# Reorganization energy and coupling from Marcus hopping rates

## Statement

**Rate law.** An electron passes from a reactant state R to a product state P with constant electronic coupling $V$. Let $\lambda$ be the reorganization energy, $\Delta G^0$ the free energy of P minus that of R, and $k_BT$ the thermal energy. Then

$$k=\frac{2\pi}{\hbar}\,|V|^2\,\frac{1}{\sqrt{4\pi\lambda k_BT}}\exp\!\left[-\frac{(\lambda+\Delta G^0)^2}{4\lambda k_BT}\right].\tag{1}$$

The premises are:

- R and P have harmonic energy surfaces of equal curvature;
- the nuclei are classical, $\hbar\omega\ll k_BT$ for a mode of angular frequency $\omega$;
- R stays in thermal equilibrium, and successive crossings are independent;
- the coupling is weak, $2\pi|V|^2\ll\hbar v|\Delta F|$, where $v$ is the nuclear speed at the crossing and $\Delta F$ the difference of the two surfaces' slopes.

**Inversion.** Let $\Delta G^0=0$, and let rates $k_i$ be known at $N$ temperatures $T_i$. With $\tau=1$ s and $\varepsilon=1$ eV, define

$$x_i=\frac{1}{k_BT_i},\qquad y_i=\ln\!\left(k_i\tau\sqrt{k_BT_i/\varepsilon}\right),\qquad S=\sum_i(x_i-\bar x)^2,$$

where a bar denotes the mean over the data. The least-squares estimates are

$$\lambda=-\frac{4}{S}\sum_i(x_i-\bar x)(y_i-\bar y),\qquad |V|^2=\frac{\hbar}{\tau}\sqrt{\frac{\lambda\varepsilon}{\pi}}\;e^{\bar y+\lambda\bar x/4}.\tag{2}$$

**Errors.** If the $k_i$ have independent errors of equal relative standard deviation $s$ and the temperatures are free of error, then to first order

$$\sigma_\lambda=\frac{4s}{\sqrt S},\qquad \sigma_{\ln|V|}=\frac12\sqrt{\frac{s^2}{N}+D^2\sigma_\lambda^2},\qquad D=\frac{\bar x}{4}+\frac{1}{2\lambda}.\tag{3}$$

## Problem

A model memory cell has a hematite layer as its oxide. Electrons hop within a basal plane between neighbouring iron sites, which are assumed equivalent, so $\Delta G^0=0$. The table gives the rate $k$ from one site to one chosen neighbour. The values are made for this exercise and rounded as data are; their relative standard error is $s=$ 0.05.

| $T$ (K) | $k$ (s⁻¹) |
|---|---|
| 350 | 6.2 × 10⁶ |
| 400 | 1.9 × 10⁷ |
| 450 | 5.1 × 10⁷ |
| 500 | 10⁸ |

Taking the nuclei as classical, find $\lambda$, $|V|$ and their standard errors.

## Solution

The transformed data are:

| $T$ (K) | $x$ (eV⁻¹) | $y$ |
|---|---|---|
| 350 | 33.16 | 13.89 |
| 400 | 29.01 | 15.08 |
| 450 | 25.79 | 16.12 |
| 500 | 23.21 | 16.85 |

They give $\bar x=$ 27.79 eV⁻¹, $\bar y=$ 15.48 and $S=$ 55.3 eV⁻². Equations (2) and (3) yield

- $\lambda=$ 1.20 ± 0.03 eV;
- $|V|=$ 3.0 ± 0.3 meV.

These are parameters of the model with classical nuclei; the last section gives those for quantum modes of an assumed energy. The sum of squared residuals of $\ln k$, divided by $s^2$, is 1.4. This lies below its expectation $N-2=2$, so the scatter gives no reason to enlarge $s$.

## Proof of the rate law

Take one mode with coordinate $q$, force constant $\kappa$ and displacement $d$ between the minima:

$$U_R=\tfrac12\kappa q^2,\qquad U_P=\tfrac12\kappa(q-d)^2+\Delta G^0.$$

Equal curvatures give equal classical vibrational partition functions, so the difference of the minima is $\Delta G^0$. With $\lambda=\kappa d^2/2$ the energy gap is

$$X=U_P-U_R=\lambda+\Delta G^0-\kappa d\,q.$$

In equilibrium on R, $q$ is Gaussian with mean zero and variance $k_BT/\kappa$. Hence $X$ is Gaussian with mean $\lambda+\Delta G^0$ and variance $\kappa^2d^2k_BT/\kappa=2\lambda k_BT$. Its density at the crossing $X=0$ is

$$p(0)=\frac{1}{\sqrt{4\pi\lambda k_BT}}\exp\!\left[-\frac{(\lambda+\Delta G^0)^2}{4\lambda k_BT}\right].$$

**Golden rule.** For classical nuclei the rate is the thermal average

$$k=\frac{2\pi}{\hbar}|V|^2\langle\delta(X)\rangle_R=\frac{2\pi}{\hbar}|V|^2p(0),$$

which is (1).

**Landau–Zener.** A passage through $X=0$ at gap velocity $\dot X$, with $|\dot X|=v|\Delta F|$ and $|\Delta F|=\kappa d$, transfers the electron with probability

$$P=1-\exp\!\left(-\frac{2\pi|V|^2}{\hbar|\dot X|}\right)\approx\frac{2\pi|V|^2}{\hbar|\dot X|}.$$

Positions and velocities are independent in classical equilibrium, so passages in both directions occur at the rate $p(0)\langle|\dot X|\rangle$. Weighting each passage by $P$ gives

$$k=p(0)\,\langle|\dot X|\,P\rangle=\frac{2\pi}{\hbar}|V|^2p(0).$$

The factor $|\dot X|$ cancels, so the rate does not depend on the nuclear velocity.

## Proof of the inversion

For $\Delta G^0=0$, multiply (1) by $\tau\sqrt{k_BT/\varepsilon}$ and take the logarithm:

$$y=A-\frac{\lambda}{4}x,\qquad A=\ln\frac{\sqrt\pi\,|V|^2\tau}{\hbar\sqrt{\lambda\varepsilon}}.$$

The least-squares line has slope $\sum(x_i-\bar x)(y_i-\bar y)/S$ and passes through $(\bar x,\bar y)$. The slope equals $-\lambda/4$, and $A=\bar y+\lambda\bar x/4$. Solving for $\lambda$ and $|V|^2$ gives (2).

The factor $\sqrt{k_BT}$ in $y$ matters. The local slope of $\ln k$ itself is

$$-\frac{d\ln k}{dx}=\frac{\lambda}{4}-\frac{k_BT}{2}.$$

Four times this slope falls short of $\lambda$ by $2k_BT$, which is 0.0689 eV at 400 K and exceeds $\sigma_\lambda$.

## Proof of the error formulas

To first order $\delta y_i=\delta k_i/k_i$, with standard deviation $s$. From (2),

$$\delta\lambda=-\frac4S\sum_i(x_i-\bar x)\,\delta y_i,$$

and summing the squared weights gives $\sigma_\lambda^2=16s^2/S$. The logarithm of the second estimate in (2) varies as

$$\delta\ln|V|=\tfrac12\left(\delta\bar y+D\,\delta\lambda\right).$$

The covariance of $\delta\bar y$ and $\delta\lambda$ is proportional to $\sum(x_i-\bar x)=0$. Their variances therefore add, with $\sigma_{\bar y}^2=s^2/N$, and (3) follows.

The correlation coefficient of the errors in $\lambda$ and $\ln|V|$ is

$$\rho=\frac{D\sigma_\lambda}{\sqrt{s^2/N+D^2\sigma_\lambda^2}},$$

here 0.99. An overestimated $\lambda$ thus tends to come with an overestimated $|V|$. An error that multiplies all rates by a common factor $f$ leaves $\lambda$ unchanged and multiplies $|V|$ by $\sqrt f$.

## Check of the premises

Assume a mode energy $\hbar\omega=$ 50 meV. The velocity $\dot q$ has variance $\omega^2k_BT/\kappa$, so $\dot X=-\kappa d\,\dot q$ has standard deviation $\omega\sqrt{2\lambda k_BT}$. The two conditions become

$$\frac{\hbar\omega}{k_BT}\ll1,\qquad g=\frac{2\pi|V|^2}{\hbar\omega\sqrt{2\lambda k_BT}}\ll1.$$

Both ratios are largest at the lowest temperature. At 350 K they are 1.7 and 0.0042. The coupling is weak, but the first ratio exceeds 1 at all four temperatures, so modes of this energy are not classical.

As an estimate for classical nuclei, apply the constant-velocity Landau–Zener formula to every passage, keeping the full $P$ in the velocity average. With $z=|\dot X|/(\omega\sqrt{2\lambda k_BT})$, this multiplies the rate by

$$r=\frac{2}{g\sqrt{2\pi}}\int_0^\infty z\left(1-e^{-g/z}\right)e^{-z^2/2}\,dz,$$

which is 0.989 at 350 K. At fixed $\lambda$ and to first order in $1-r$, matching the same rate would raise $\ln|V|$ by $(1-r)/2=$ 0.0054. This is smaller than $\sigma_{\ln|V|}=$ 0.10.

**Quantum nuclei.** For harmonic modes of energy $\hbar\omega$ and $\Delta G^0=0$, the golden rule reads, with $a=\hbar\omega/2k_BT$,

$$k=\frac{|V|^2}{\hbar^2}\int dt\,\exp\!\left\{-\frac{\lambda}{\hbar\omega}\left[\coth a\,(1-\cos\omega t)+i\sin\omega t\right]\right\}.$$

Shifting $t$ to $t-i\hbar/2k_BT$ turns the square bracket into $\coth a-\cos\omega t/\sinh a$. Assume that the mode energies are spread narrowly about $\hbar\omega$, yet enough to damp the recurrences of the integrand after each period. The peak at $t=0$ then gives the integral. Expanding the cosine there to second order and using $\coth a-1/\sinh a=\tanh(a/2)$, one finds

$$k=\frac{2\pi}{\hbar}\,\frac{|V|^2}{\sqrt{4\pi\lambda E}}\,e^{-\lambda\tilde x/4},\qquad E=\frac{\hbar\omega}{2\sinh(\hbar\omega/2k_BT)},\qquad \tilde x=\frac{4}{\hbar\omega}\tanh\frac{\hbar\omega}{4k_BT}.$$

This has the form of (1) with $E$ for $k_BT$ in the prefactor and $\tilde x$ for $x$ in the exponent. With the same replacements in $y_i$ and $x_i$, equations (2) and (3) yield

- $\lambda=$ 1.37 ± 0.03 eV;
- $|V|=$ 4.5 ± 0.5 meV.

Both values exceed those for classical nuclei by more than their standard errors.

The inferred $\lambda$ rises ever more steeply above its classical value as the assumed mode energy grows. Plotted against $\hbar\omega$ are the estimate for quantum modes and its limits $\lambda\pm\sigma_\lambda$, with the tabulated rates and $s=$ 0.05 held fixed. The horizontal line is the estimate for classical nuclei, and the vertical line marks the mode energy of 50 meV used above.

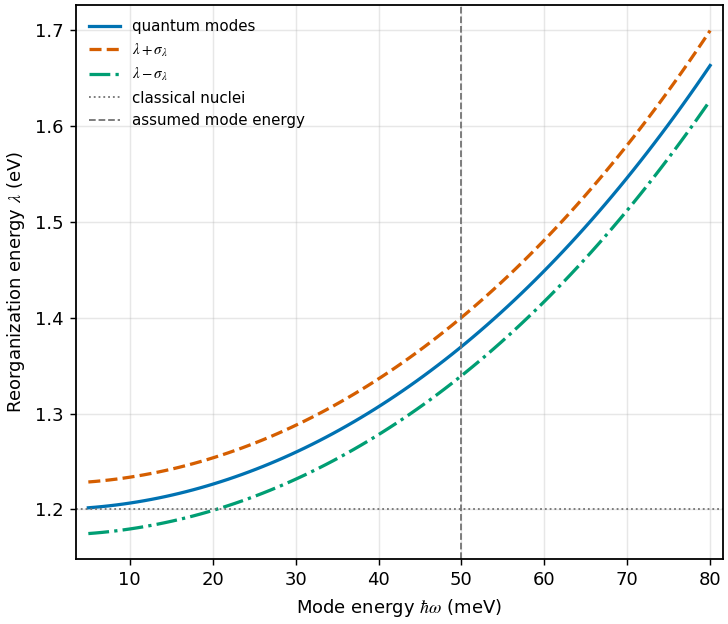

